# Effective-range relations for a weakly bound s electron: the assumption of a single effective range

## Statement

An s electron is bound to a neutral core with detachment energy $E_A$. In atomic units let $\kappa=\sqrt{2E_A}$, let $u(r)$ be the normalised radial function, $\int_0^\infty u^2\,dr=1$, and let $u=A e^{-\kappa r}$ outside the core. With scattering length $a$ and effective range $\rho$, the effective-range relations read

$$A^2=\frac{2\kappa}{1-\kappa\rho},\qquad \frac1a=\kappa-\frac{\rho\kappa^2}{2}. \tag{1}$$

In the zero-range limit they are accompanied by $\langle r\rangle=1/(2\kappa)$ and $\langle r^2\rangle=1/(2\kappa^2)$.

**The assumption.** The same $\rho$ stands in both relations. The derivation produces two different quantities: $\rho_b$, formed from the bound state alone, belongs to $A^2$, and $\rho_m$, formed from the bound state and the zero-energy state, belongs to $1/a$. They coincide if $k\cot\delta$ is linear in $k^2$.

**The first correction.** If the expansion of $k\cot\delta$ contains a further term $Pk^4$, then $\rho_m-\rho_b=2P\kappa^2$ to leading order. The relation that gives $a$ from a known $A$ becomes

$$\frac1a=\kappa-\frac{\rho_b\kappa^2}{2}-P\kappa^4, \tag{2}$$

and the relation that gives $A$ from a known $a$ becomes

$$A^2=\frac{2\kappa}{1-\kappa\rho_m+2P\kappa^3}. \tag{3}$$

**Its size.** In a model of Cs⁻ with the detachment energy set to 0.472 eV and the core represented by an attractive shell of assumed radius 4 $a_0$, the term in $P$ lowers $1/a$ by 3.54 % and lowers $A^2$ by 14.0 %.

## Premises and conventions

The electron moves in a local, energy-independent central potential $V(r)=U(r)/2$ that vanishes for $r>R$. Its s-wave radial function obeys

$$u''=(U-\varepsilon)\,u,\qquad u(0)=0,\qquad \varepsilon=k^2 .$$

Set $F(\varepsilon)=k\cot\delta$, where $\delta$ is the s-wave phase shift. The sign of the scattering length is fixed by $F(0)=-1/a$. For each energy, scale the solution $u_\varepsilon$ so that for $r>R$ it equals

$$v_\varepsilon(r)=\cos kr+F(\varepsilon)\,\frac{\sin kr}{k}. \tag{4}$$

The function $v_\varepsilon$ is continued by this formula down to $r=0$, where $v_\varepsilon(0)=1$ and $v_\varepsilon'(0)=F(\varepsilon)$. At zero energy it is $v_0=1-r/a$.

A bound state has $k=i\kappa$. Equation (4) then reads $\cosh\kappa r+F\sinh(\kappa r)/\kappa$, and the growing exponential cancels if $F(-\kappa^2)=-\kappa$. This leaves $v=e^{-\kappa r}$. The bound function in this scaling is called $w$, so that $u=Aw$.

## Proof: where the assumption enters

Take two energies $\varepsilon_1,\varepsilon_2$. From the radial equation,

$$\frac{d}{dr}\left(u_1'u_2-u_1u_2'\right)=(\varepsilon_2-\varepsilon_1)\,u_1u_2 ,$$

and the same identity holds for $v_1,v_2$, because the potential drops out of it. Integrate both from $0$ to $R$ and subtract the $u$ identity from the $v$ identity. The contributions at $R$ cancel, since $u$ and $v$ join there. At the origin the $u$ term vanishes and the $v$ term is $F(\varepsilon_1)-F(\varepsilon_2)$. Hence

$$F(\varepsilon_2)-F(\varepsilon_1)=\frac{\varepsilon_2-\varepsilon_1}{2}\,\rho(\varepsilon_1,\varepsilon_2),\qquad
\rho(\varepsilon_1,\varepsilon_2)=2\int_0^R (v_1v_2-u_1u_2)\,dr. \tag{5}$$

**Relation for $A^2$.** Put both energies at $-\kappa^2$ and write $\rho_b=\rho(-\kappa^2,-\kappa^2)$. Since $w=e^{-\kappa r}$ beyond $R$, the integral may be extended to infinity:

$$\rho_b=2\int_0^\infty\left(e^{-2\kappa r}-w^2\right)dr=\frac1\kappa-\frac{2}{A^2}.$$

The last step uses $\int_0^\infty w^2dr=1/A^2$. Solving for $A^2$ gives

$$A^2=\frac{2\kappa}{1-\kappa\rho_b}. \tag{6}$$

**Relation for $a$.** Put $\varepsilon_1=-\kappa^2$ and $\varepsilon_2=0$, and write $\rho_m=\rho(-\kappa^2,0)$. Equation (5) becomes $-1/a+\kappa=\kappa^2\rho_m/2$, so

$$\frac1a=\kappa-\frac{\rho_m\kappa^2}{2}. \tag{7}$$

Equations (6) and (7) follow from the premises without an expansion in $\kappa$. Relations (1) follow from them when $\rho_b$ and $\rho_m$ are replaced by one number $\rho$. This replacement is the assumption under study.

**Zero-range moments.** With $\rho_b=0$ and $w=e^{-\kappa r}$ at all $r>0$, equation (6) gives $A^2=2\kappa$, and

$$\langle r^n\rangle=2\kappa\int_0^\infty r^n e^{-2\kappa r}\,dr=\frac{n!}{(2\kappa)^n}.$$

The cases $n=1$ and $n=2$ are the moments quoted in the statement.

## Proof: the first correction

Let $F$ have a power series about $\varepsilon=0$ that converges at $\varepsilon=-\kappa^2$:

$$F(\varepsilon)=-\frac1a+\frac{r_0}{2}\varepsilon+P\varepsilon^2+Q\varepsilon^3+\dots \tag{8}$$

In the limit $\varepsilon_2\to\varepsilon_1$, equation (5) gives $F'(-\kappa^2)=\rho_b/2$. With the energies $-\kappa^2$ and $0$ it gives $\rho_m=2[F(0)-F(-\kappa^2)]/\kappa^2$. Inserting (8),

$$\rho_b=r_0-4P\kappa^2+6Q\kappa^4-\dots,\qquad
\rho_m=r_0-2P\kappa^2+2Q\kappa^4-\dots \tag{9}$$

A slope at the end of an interval thus differs from the mean slope across it by the curvature of $F$. The difference is

$$\rho_m-\rho_b=2P\kappa^2-4Q\kappa^4+\dots$$

Substituting $\rho_m=\rho_b+2P\kappa^2$ in (7) gives (2), whose next term is $+2Q\kappa^6$. Substituting $\rho_b=\rho_m-2P\kappa^2$ in (6) gives (3).

The two directions of use respond differently. To first order in $P$, and with $\rho$ for the common leading value, the relative decrease of $1/a$ in (2) is $P\kappa^3/(1-\kappa\rho/2)$, while that of $A^2$ in (3) is $2P\kappa^3/(1-\kappa\rho)$. The second divided by the first is

$$\frac{2-\kappa\rho}{1-\kappa\rho}=1+\frac{1}{1-\kappa\rho},$$

so the second is more than twice the first for $0<\kappa\rho<1$. Obtaining the amplitude from the scattering length is therefore more sensitive to the assumption than the reverse.

## A core model with closed formulas

Let $U(r)=-\lambda\,\delta(r-R)$ with $\lambda>0$. The slope of $u$ jumps by $-\lambda u(R)$ at the shell. The jumps cancel in $u_1'u_2-u_1u_2'$, so (5) remains valid with $u$ and $v$ joined just outside the shell.

Inside the shell $u\propto\sin kr$. Matching to (4) requires

$$\frac{v'(R)}{v(R)}=k\cot kR-\lambda ,$$

and solving for $F$ gives

$$F=\frac{k^2}{\lambda\sin^2kR}-k\cot kR. \tag{10}$$

With $x=kR$, the expansions $x^2/\sin^2x=1+x^2/3+x^4/15+\dots$ and $x\cot x=1-x^2/3-x^4/45-\dots$ yield

$$\frac1a=\frac1R-\frac{1}{\lambda R^2},\qquad r_0=\frac23\left(R+\frac1\lambda\right),\qquad
P=\frac{R^3}{45}+\frac{R^2}{15\lambda}. \tag{11}$$

The nearest singularities of the series lie at $kR=\pm\pi$, so it converges at the bound state if $\kappa R<\pi$. Since $P>0$, the correction in this model lowers both $1/a$ in (2) and $A^2$ in (3).

The bound-state condition $F(-\kappa^2)=-\kappa$ fixes the strength as $\lambda=2\kappa/(1-e^{-2\kappa R})$. With $z=\kappa R$, (11) becomes

$$\frac{1}{\kappa a}=\frac1z-\frac{1-e^{-2z}}{2z^2},\qquad
P\kappa^3=\frac{z^3}{45}+\frac{z^2(1-e^{-2z})}{30}. \tag{12}$$

The bound function inside is $w=e^{-z}\sinh(\kappa r)/\sinh z$. Its integral gives

$$\kappa\rho_b=1-q+zq^2,\qquad q=\frac{2}{e^{2z}-1}. \tag{13}$$

For $z\to0$, (12) gives $P\kappa^3\to 4z^3/45$. Expanding (12) and (13) separately gives the same leading term for the full difference $1-\kappa\rho_b/2-1/(\kappa a)$, which confirms both the factor and the sign in (2).

## Size in the model of Cs⁻

The detachment energy 0.472 eV gives $\kappa=$ 0.186 $a_0^{-1}$. The shell radius is a model parameter; the assumed values 2 $a_0$ and 4 $a_0$ show how the correction depends on it. In each column $\lambda$ is adjusted to keep the detachment energy fixed.

| Quantity | $R=$ 2 $a_0$ | $R=$ 4 $a_0$ |
|---|---:|---:|
| $\kappa R$ | 0.373 | 0.745 |
| $\kappa\rho_b$, from (13) | 0.410 | 0.670 |
| $\kappa\rho_m$, from (7) and (12) | 0.416 | 0.711 |
| $P\kappa^3$, from (12) | 0.00358 | 0.0235 |
| $a/a_0$ from $A$, single $\rho$ | 6.751 | 8.076 |
| $a/a_0$ from $A$, with $P$, (2) | 6.782 | 8.372 |
| $a/a_0$ of the model, (12) | 6.781 | 8.331 |
| $A^2/(2\kappa)$ from $a$, single $\rho$ | 1.714 | 3.462 |
| $A^2/(2\kappa)$ from $a$, with $P$, (3) | 1.693 | 2.977 |
| $A^2/(2\kappa)$ of the model, (6) | 1.694 | 3.034 |

The rows marked "single $\rho$" apply (1) as it stands: $\rho$ is taken from one relation and inserted in the other. For the larger shell this makes $a$ too small by 3.06 % and $A^2$ too large by 14.1 %. After the first correction the magnitudes of the remaining deviations are 0.492 % and 1.88 %.

For the smaller shell the single-$\rho$ deviations are 0.433 % in $a$ and 1.18 % in $A^2$. In both columns the term in $P$ brings both quantities closer to the values of the model.

The single-$\rho$ deviations grow with the shell radius, upwards and more steeply for $A^2$, downwards for $a$, while the curves with the term in $P$ stay much closer to zero. Plotted are the relative deviations from the values of the model against $R$, with the detachment energy held at 0.472 eV by adjusting $\lambda$.

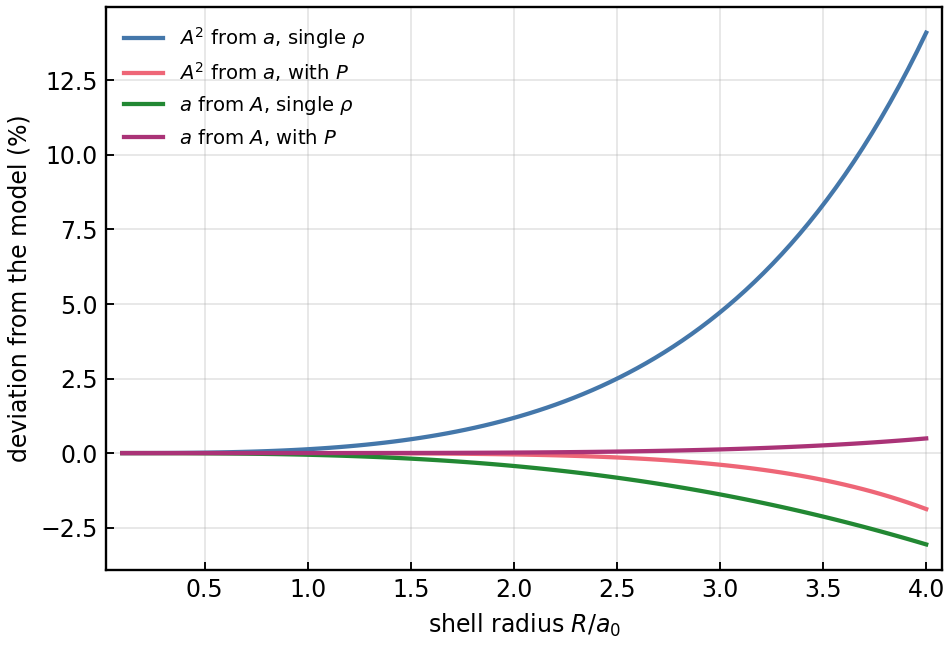

These percentages belong to the shell model with the stated radii. Equations (2) and (3) carry over to any potential that meets the premises, with $P$ taken from its own expansion (8).